## Time lag of the Cu transfer from one pad to the opposite pad

### Premises and conventions

A layer of liquid solder of thickness $L$ joins a Cu pad, the source, to an opposite pad, the sink. The coordinate $x$ runs from the liquid's boundary at the source, $x=0$, to its boundary at the sink, $x=L$. Let $C(x,t)$ be the amount of dissolved Cu per volume and $J(x,t)$ its flux, counted positive toward the sink. The derivation rests on six premises.

1. The two boundaries are parallel planes at fixed positions, and $C$ is uniform over every plane parallel to them.
2. The liquid is stagnant and isothermal and carries no electric current. Cu moves by Fick's first law, $J=-D\,\partial C/\partial x$, with a constant diffusivity $D$.
3. No Cu is bound or released in the interior of the liquid.
4. At $t=0$ the whole layer is liquid and free of Cu.
5. For $t>0$ the source holds the adjacent liquid at a fixed concentration $C_0>0$.
6. For $t>0$ the sink takes up the arriving Cu and holds the adjacent liquid at zero concentration.

The cumulative arrival of Cu per area of the sink is

$$Q_L(t)=\int_0^t J(L,t')\,dt'. \tag{1}$$

We shall show that $Q_L$ approaches a straight line at long times. The **time lag** $t_{\mathrm{lag}}$ is defined as the intercept of that line with the time axis.

### The concentration field

By premise 3, Cu is conserved locally: $\partial C/\partial t=-\partial J/\partial x$. Inserting Fick's first law gives $\partial C/\partial t=D\,\partial^2C/\partial x^2$. Introduce the scaled variables

$$\xi=\frac{x}{L},\qquad \tau=\frac{Dt}{L^2},\qquad u=\frac{C}{C_0}.$$

The diffusion equation and premises 4 to 6 become

$$\frac{\partial u}{\partial\tau}=\frac{\partial^2u}{\partial\xi^2},\qquad u(0,\tau)=1,\qquad u(1,\tau)=0,\qquad u(\xi,0)=0. \tag{2}$$

Because the value at the source jumps at $\tau=0$, we impose the initial condition in the mean-square sense: $\int_0^1u^2\,d\xi\to0$ as $\tau\to0$. The flux and the arrival scale as

$$J=J_s\,j,\qquad j=-\frac{\partial u}{\partial\xi},\qquad J_s=\frac{DC_0}{L},\qquad Q_L=C_0L\,q_L, \tag{3}$$

where $q_L=\int_0^\tau j(1,\tau')\,d\tau'$. The factor $C_0L$ is the product of the flux scale $J_s$ and the time scale $L^2/D$.

A time-independent solution has zero second derivative and is therefore linear. The boundary values fix it as $1-\xi$, for which $j=1$, so $J_s$ is the steady flux. Write $u=1-\xi+v$. The transient $v$ obeys the same diffusion equation, vanishes at both boundaries and starts from $-(1-\xi)$.

A product $v=X(\xi)\,e^{-\lambda\tau}$ solves the equation if $X''=-\lambda X$. The conditions $X(0)=X(1)=0$ select $X=\sin n\pi\xi$ and $\lambda=n^2\pi^2$, with $n=1,2,\dots$ These sines are complete and orthogonal on the interval, and each has the squared norm $1/2$. The coefficients of the initial transient follow by integration by parts:

$$b_n=-2\int_0^1(1-\xi)\sin n\pi\xi\,d\xi=2\left[\frac{(1-\xi)\cos n\pi\xi}{n\pi}\right]_0^1+\frac{2}{n\pi}\int_0^1\cos n\pi\xi\,d\xi=-\frac{2}{n\pi}.$$

Hence

$$u(\xi,\tau)=1-\xi-\frac{2}{\pi}\sum_{n=1}^\infty\frac{\sin n\pi\xi}{n}\,e^{-n^2\pi^2\tau}. \tag{4}$$

For $\tau\ge\tau_0>0$ the exponentials make this series and its differentiated series converge uniformly, so it may be differentiated and integrated term by term. Parseval's theorem gives $\int_0^1u^2\,d\xi=\tfrac12\sum_n b_n^2\,(1-e^{-n^2\pi^2\tau})^2$. This tends to zero with $\tau$ because $\sum_n b_n^2$ converges, so the initial condition is met.

The solution is unique. The difference $w$ of two solutions vanishes at both boundaries, and integration by parts gives

$$\frac{d}{d\tau}\int_0^1w^2\,d\xi=-2\int_0^1\left(\frac{\partial w}{\partial\xi}\right)^2d\xi\le0.$$

A non-negative quantity that starts at zero and cannot grow stays zero, so $w=0$.

### The flux into the sink

Differentiate Eq. (4), set $\xi=1$ and use $\cos n\pi=(-1)^n$. The scaled flux into the sink, $j_L(\tau)=j(1,\tau)$, is

$$j_L(\tau)=1+2\sum_{n=1}^\infty(-1)^n e^{-n^2\pi^2\tau}. \tag{5}$$

The terms of the sum alternate in sign and decrease in magnitude, and the first is negative. Therefore $j_L<1$, and $j_L\to1$ as $\tau\to\infty$.

A lower bound follows from Poisson's summation formula, which for a Gaussian reads

$$\sum_{n=-\infty}^{\infty}e^{-n^2\pi^2\tau}e^{2\pi iny}=\frac{1}{\sqrt{\pi\tau}}\sum_{k=-\infty}^{\infty}e^{-(k-y)^2/\tau}.$$

At $y=1/2$ the left side equals $j_L$. On the right the terms $k$ and $1-k$ are equal, and pairing them gives

$$j_L(\tau)=\frac{2}{\sqrt{\pi\tau}}\sum_{k=0}^\infty\exp\left[-\frac{(2k+1)^2}{4\tau}\right]. \tag{6}$$

Every term is positive, so $0<j_L<1$ for all $\tau>0$. As $\tau\to0$ the flux vanishes as $\tau^{-1/2}e^{-1/(4\tau)}$, and the integral in Eq. (1) converges at its lower limit.

### The cumulative arrival

The series in Eq. (5) does not converge at $\tau=0$, so we obtain its time integral from a balance for the first moment of the profile,

$$m(\tau)=\int_0^1\xi\,u\,d\xi.$$

Differentiate under the integral, use Eq. (2) and integrate by parts:

$$\frac{dm}{d\tau}=\int_0^1\xi\,\frac{\partial^2u}{\partial\xi^2}\,d\xi=\left[\xi\,\frac{\partial u}{\partial\xi}\right]_0^1-\big[u\big]_0^1=-j_L+1. \tag{7}$$

The weight $\xi$ removes the flux at the source from the balance. By the Cauchy–Schwarz inequality, $m^2\le\tfrac13\int_0^1u^2\,d\xi$, so $m\to0$ as $\tau\to0$. Integrating Eq. (7) from the start then gives

$$q_L(\tau)=\tau-m(\tau). \tag{8}$$

To evaluate $m$ from Eq. (4) we need two integrals,

$$\int_0^1\xi(1-\xi)\,d\xi=\frac12-\frac13=\frac16,$$

$$\int_0^1\xi\sin n\pi\xi\,d\xi=\left[-\frac{\xi\cos n\pi\xi}{n\pi}\right]_0^1+\frac{1}{n\pi}\int_0^1\cos n\pi\xi\,d\xi=\frac{(-1)^{n+1}}{n\pi}.$$

They give $m=\tfrac16-r(\tau)$, with the remainder

$$r(\tau)=\frac{2}{\pi^2}\sum_{n=1}^\infty\frac{(-1)^{n+1}}{n^2}\,e^{-n^2\pi^2\tau}. \tag{9}$$

Inserting this in Eq. (8) and restoring the units with Eq. (3), we obtain the arrival at any time:

$$Q_L(t)=\frac{DC_0}{L}\left(t-\frac{L^2}{6D}\right)+C_0L\;r\!\left(\frac{Dt}{L^2}\right). \tag{10}$$

Since $\sum_{n\ge1}(-1)^{n+1}/n^2=\pi^2/12$, we have $r(0)=1/6$, and Eq. (10) gives $Q_L(0)=0$, as Eq. (1) requires.

### The time lag

The series in Eq. (9) alternates with decreasing terms. Its sum therefore lies between zero and its first term:

$$0<r(\tau)<\frac{2}{\pi^2}\,e^{-\pi^2\tau}. \tag{11}$$

The remainder dies out exponentially, and the arrival approaches a straight line from above. Under premises 1 to 6,

$$\boxed{\,Q_L(t)\simeq\frac{DC_0}{L}\,\big(t-t_{\mathrm{lag}}\big)\quad(t\to\infty),\qquad t_{\mathrm{lag}}=\frac{L^2}{6D}\,} \tag{12}$$

The factor $1/6$ is the first moment of the steady profile $1-\xi$. The lag is independent of $C_0$, which multiplies the slope and the offset of the line alike. Doubling $L$ halves the slope and quadruples the lag. For known $L$, the intercept and the slope determine both parameters of the model: $D=L^2/(6t_{\mathrm{lag}})$ and $C_0=6J_st_{\mathrm{lag}}/L$.

Integrating Eq. (7) over all times, with $m(\infty)=1/6$, gives

$$t_{\mathrm{lag}}=\int_0^\infty\left[1-\frac{J(L,t)}{J_s}\right]dt. \tag{13}$$

The lag is thus the accumulated shortfall of the flux, expressed as a duration of steady flow. It is not a waiting time without arrival, since Eq. (6) is positive for every $t>0$. At $t=t_{\mathrm{lag}}$, where $\tau=1/6$, Eq. (5) shows that the flux has already reached 61.7 % of its steady value. Equation (10) shows that an amount 0.0390 $C_0L$ has arrived by then.

The full arrival of Eq. (10) is compared with the straight line of Eq. (12) in the figure, in units of $C_0L$ and against $t/t_{\mathrm{lag}}$, so that the curves hold for any $L$, $D$ and $C_0$. The line crosses zero at $t_{\mathrm{lag}}$, whereas the arrival starts to rise earlier and approaches the line from above. The vertical gap between them is the remainder $r$, which starts at $1/6$ and dies out exponentially.

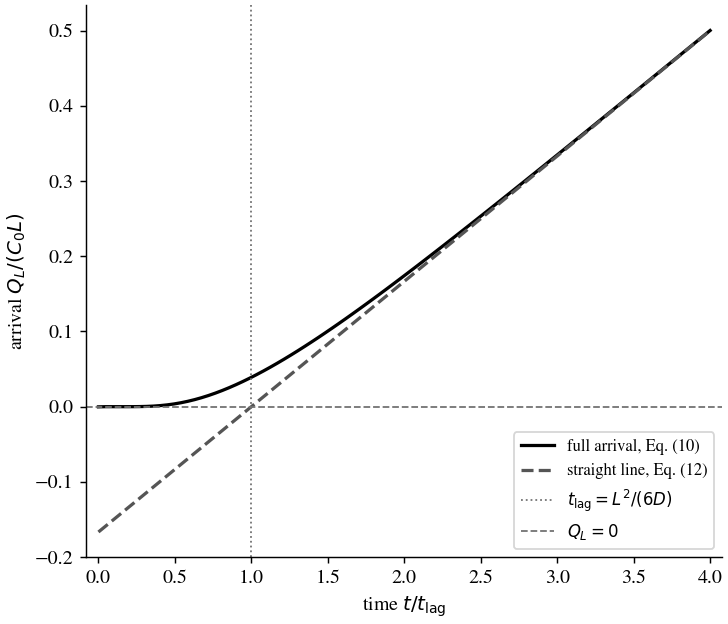

For $t>t_{\mathrm{lag}}$, the relative excess of the arrival over the line is $r/(\tau-\tfrac16)$. Its numerator falls, because $dr/d\tau=j_L-1<0$, and its denominator grows, so it passes through each positive value once. Solving $r=(\tau-\tfrac16)/100$ gives $\tau=$ 0.437. The arrival therefore exceeds the line by less than 1 % at times beyond 2.62 $t_{\mathrm{lag}}$.

### The Cu that leaves the source

Let $Q_0(t)$ be the amount per area that has entered the liquid at $x=0$. By conservation, it has either reached the sink or is still dissolved. Integrating Eq. (4) over the layer gives the dissolved amount,

$$Q_0-Q_L=\int_0^LC\,dx=C_0L\left[\frac12-\frac{2}{\pi^2}\sum_{n=1}^\infty\frac{1-(-1)^n}{n^2}\,e^{-n^2\pi^2\tau}\right]. \tag{14}$$

When Eq. (10) is added, the terms containing $(-1)^n$ cancel and the constants combine to $\tfrac12-\tfrac16=\tfrac13$:

$$Q_0(t)=\frac{DC_0}{L}\left(t+\frac{L^2}{3D}\right)-\frac{2C_0L}{\pi^2}\sum_{n=1}^\infty\frac{e^{-n^2\pi^2\tau}}{n^2}. \tag{15}$$

Compared with a steady flow $J_st$, the source in the long run releases an extra $C_0L/3$ and the sink receives $C_0L/6$ less. Together these make up the amount $C_0L/2$ held in the steady linear profile.

### Numerical illustration

Consider a Sn-3.5Ag flip-chip joint with a liquid layer of thickness 80 µm, modelled by premises 1 to 6, during the first 5 s after melting. We assume a Cu diffusivity of 3.0 × 10⁻⁹ m²/s and a source concentration of 1000 mol/m³. Both are round model parameters, and the results below belong to the model.

The diffusion time $L^2/D$ is 2.13 s, and Eq. (12) gives a time lag of **0.356 s**. The steady flux $J_s$ is 0.0375 mol/(m² s). The table compares the arrival from Eq. (10) with the straight line of Eq. (12) and lists the flux from Eq. (5).

| $t/t_{\mathrm{lag}}$ | $t$ (s) | $J(L,t)/J_s$ | $Q_L$ (mol/m²) | Straight line (mol/m²) |
|---|---|---|---|---|
| 1/2 | 0.178 | 0.195 | 3.06 × 10⁻⁴ | −0.00667 |
| 1 | 0.356 | 0.617 | 0.00312 | 0 |
| 2 | 0.711 | 0.925 | 0.0139 | 0.0133 |
| 4 | 1.42 | 0.997 | 0.04002 | 0.04000 |

The arrival is within 1 % of the line from 0.933 s onward. After 5 s the source has released 0.214 mol/m² of Cu. Of this, 0.040 mol/m² is dissolved in the solder and 0.174 mol/m² has reached the opposite pad. A steady flux acting from $t=0$ would have delivered 0.188 mol/m², which exceeds the arrival by 7.7 %.